A semiempirical method such as MNDO gives the energy $E_{\rm mol}$ of a molecule at rest at its minimum, and the energies $E_A$ of its free atoms. With the atoms' measured heats of formation at 298 K, the simplest route to the heat of formation of the molecule is

$$\Delta H_f = E_{\rm mol}-\sum_A E_A+\sum_A \Delta H_{f,A}.$$

The atomic heats already refer to 298 K, but $E_{\rm mol}-\sum_A E_A$ compares a molecule and atoms at rest. The term that would bring this difference to 298 K, $C$, is the zero-point energy and thermal enthalpy of the molecule minus the thermal enthalpy of the free atoms. In the figure, $C$ is calculated from MNDO frequencies, and each error is the calculated value minus a rounded reference value.

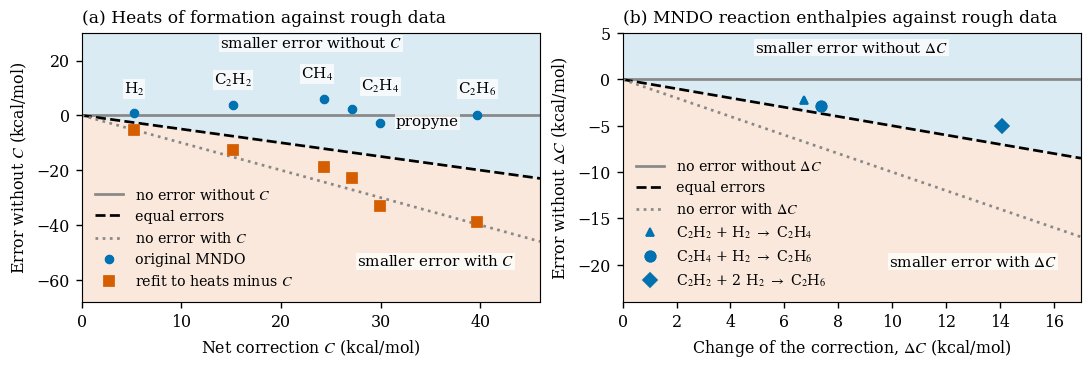

Adding $C$ raises any error by $C$, so the two choices are equally bad where the error without it is $-C/2$. That is the dashed line. Above it, the short formula wins.

Follow the blue circles in panel (a) from left to right. $C$ grows from about 5 to 40 kcal/mol, yet the circles stay close to the solid line. For ethane, adding $C$ would turn almost no error into one of about 40 kcal/mol. The circle farthest from the solid line sets the tolerance you must accept if you use the short formula for all six molecules.

The formula works because MNDO's parameters were fitted to make it reproduce measured enthalpies at 298 K. Real molecules vibrate, so the fitted numbers have already taken up most of $C$. The orange squares test this explanation. They come from the same kind of model, with four parameters refitted to the MNDO heats *minus* $C$. Now the squares follow the dotted line, and the short formula fails by roughly the whole correction. Ethane was left out of this refit and still falls into place, although it is the most favourable molecule to leave out.

Panel (b) shows what happens in reactions, where only the change $\Delta C$ matters. The short formula still wins, but narrowly: compare the height of the large circle with the dashed line directly below it. A change of 1 kcal/mol in the reference value could reverse that verdict. Nor is the diamond an independent third test. Its reaction is the sum of the other two, so both its coordinates are sums of theirs. It is panel (a) that shows which convention belongs to which set of parameters.

**Range of use.** With the original MNDO parameters, use the short formula for enthalpies of formation at 298 K of small, stable hydrocarbons like these, if the tolerance you read from panel (a) is acceptable. For a reaction at another temperature, add each product's enthalpy change from 298 K and subtract each reactant's. For a reaction free energy at 298 K, add $-T\Delta S$, where $\Delta S$ is the reaction entropy. In a formation reaction, the reactants are the elements. If a method was fitted with $C$ added explicitly, keep $C$ in the formula.